Thermally stimulated current: why does my trap energy come out too low when I include fast ramps?

QUESTION

I am analysing calculated glow curves for a model of a fully depleted, irradiated Si diode. It has one electron trap with an assumed energy E = 0.42 eV below the conduction band and an assumed, temperature-independent frequency factor s = 10¹³ s⁻¹, so I know what the analysis should return.

The heater starts at 80 K and its temperature rises at a constant rate b. The diode sits on the heater through a thermal contact with an assumed time constant τ = 4 s. I read these heater temperatures at the current maximum:

b = 0.1 K/s: 145.06 K
b = 0.5 K/s: 153.48 K
b = 2 K/s: 165.87 K

I left the contact out of the analysis, because after the start the diode warms at the same rate b as the heater. The plot of ln(Tm²/b) against 1/Tm then gives far too small an energy. Where is the mistake?

ANSWER

The diode does warm at the rate b, but it is colder than the heater by bτ. The plot needs the diode's temperature at the peak. Below, k is Boltzmann's constant, q the elementary charge, and all temperatures are in kelvin.

1. The attempt (WRONG: its energy and frequency factor are both false)

For first-order release the peak obeys

bE/(kTm²) = s exp(−E/kTm),

or, after taking logarithms,

ln(Tm²/b) = E/(kTm) + ln[E/(ks)].

So the slope against 1/Tm is E/k. Put the heater reading in for Tm and draw a line through the slowest and fastest runs:

E = k ln[T₁²b₃/(T₃²b₁)] / (1/T₁ − 1/T₃) = 0.272 eV (wrong).

Inserting this energy in the peak condition gives s = 4.11 × 10⁷ s⁻¹ (also wrong).

2. The symptom

One trap with constant E and s must give one slope. Yet the two slower runs give 0.341 eV, while the two faster runs give 0.218 eV. The middle point is off the line, and the apparent energy falls as the ramp gets faster. This shows up even if the true energy is unknown.

3. The faulty line

It is "put the heater reading in for Tm". The peak condition itself is sound, and so is the value of b. Equal heating rates do not mean equal temperatures.

4. The mended derivation

First, the diode's temperature. Let the diode have a uniform temperature T and exchange heat with the heater alone, in proportion to the temperature difference. With heater temperature Th = T₀ + bt,

τ dT/dt = Th − T, T(0) = T₀.

The solution is

T = Th − bτ[1 − exp(−t/τ)].

For every reading used here exp(−t/τ) is at most 6 × 10⁻⁴. I drop it, which leaves

T = Th − bτ and dT/dt = b.

Next, the current. Let n be the density of trapped electrons, initially n₀ throughout the depleted thickness d. Assume that emission to the conduction band is their one way out, that the field sweeps them to the contact without retrapping, and that E does not depend on the field. Then

dn/dt = −n s exp(−E/kT).

By the Shockley–Ramo theorem for plane-parallel contacts, an electron that drifts a distance x to its contact delivers the charge qx/d to the circuit. Averaged over uniformly filled traps this is q/2. With contact area A, and with the leakage current subtracted,

I = (qAd/2) n s exp(−E/kT).

Integrating the rate equation with dT/dt = b gives the Randall–Wilkins glow curve:

I = (qAd/2) n₀ s exp(−E/kT) exp[−(s/b) ∫ exp(−E/kT′) dT′],

where the integral runs from T₀ to T.

Now the peak. Differentiate the logarithm of the current with respect to time:

d(ln I)/dt = bE/(kT²) − s exp(−E/kT).

The first term falls with T and the second term grows, so their difference can change sign once, from plus to minus. That point is the maximum, and setting the difference to zero gives the peak condition of section 1. The density n₀ has dropped out, so Tm does not depend on the initial filling.

The T in this condition governs emission, so it is the diode's temperature. The line to plot is therefore found from

Tm = Th,m − bτ,

where Th,m is the heater reading at the peak. For your three runs:

b = 0.1 K/s: lag 0.4 K, Tm = 144.66 K
b = 0.5 K/s: lag 2.0 K, Tm = 151.48 K
b = 2 K/s: lag 8.0 K, Tm = 157.87 K

The slope between the slowest and fastest runs now gives E = 0.420 eV, and the middle point lies on the same line.

Heater readings are compared with diode temperatures in this plot of ln(Tm²/b) against 1/Tm for your three runs, with E = 0.42 eV, s = 10¹³ s⁻¹ and τ = 4 s. Each straight line is drawn through the slowest and fastest runs. On the heater scale the line is too shallow and the middle point falls below it, while on the diode scale all three points lie on the steeper line.

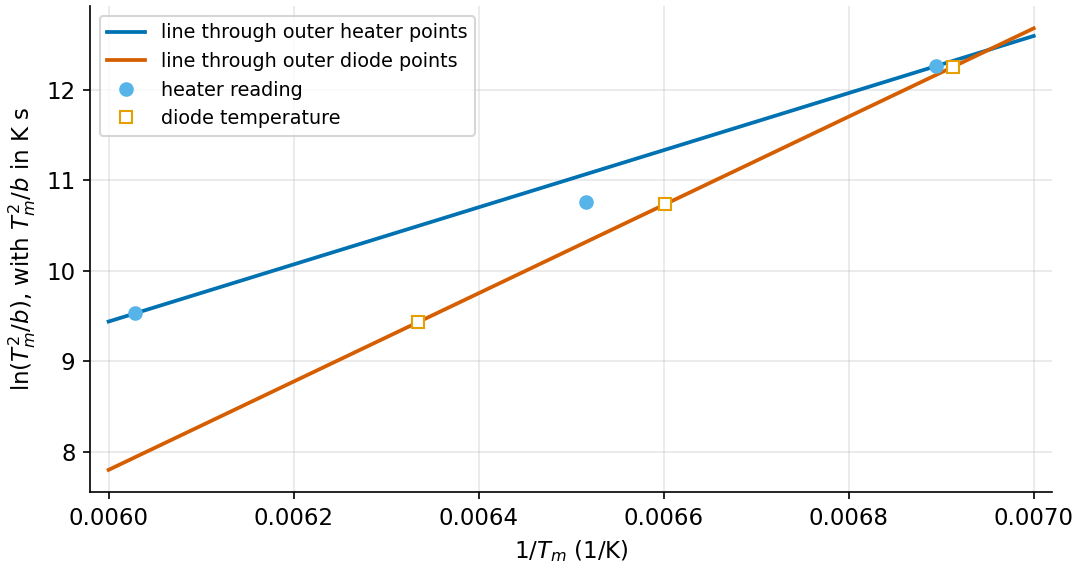

If τ were unknown, you could look for the value that makes the slopes of the two pairs equal. For your readings, a search between 0 and 6 s returns τ = 4.00 s.

5. Why the error has this sign

Write D = dTm/d(ln b). Differentiating the logarithmic peak condition gives

D = Tm/(E/kTm + 2).

On the heater scale the peak moves by D + bτ per unit of ln b, because the lag itself grows with b. The local slope of the wrong plot, multiplied by k, is therefore

E_app = k[Th,m²/(D + bτ) − 2Th,m].

At τ = 0 this returns E. To see what the lag does, hold Tm and D fixed and let L = bτ grow. With u = Th,m/(D + L),

dE_app/dL = −k[(u − 1)² + 1],

which is negative. Every local slope is thus too small. A line through two points has a slope that is an average of the local slopes between them, so it is too small as well.

The lag has to be compared with D, not with Tm. In your fastest run D is 4.80 K, and the lag of 8.0 K exceeds it.

6. The size of the error in your diode

Energy: 0.272 eV instead of 0.42 eV, too low by 35 %.
Frequency factor: too low by 5.4 powers of ten.

7. A cross-check from a single curve

On the initial rise, where n is still close to n₀, the current goes as exp(−E/kT). If you plot ln I against 1/Th instead of 1/T, the slope multiplied by −k is

E_rise = E (Th/T)²,

because dT = dTh at constant lag. This error has the opposite sign.

Take the fastest run at a heater reading of 140 K, where the diode is at 132 K. There the emptying term in d(ln I)/dt is a fraction 0.002 of the first term, and leaving it out gives E_rise = 0.472 eV.

So the heater scale makes the peak-shift energy too low and the initial-rise energy too high. Using T = Th − bτ in both plots removes the contradiction.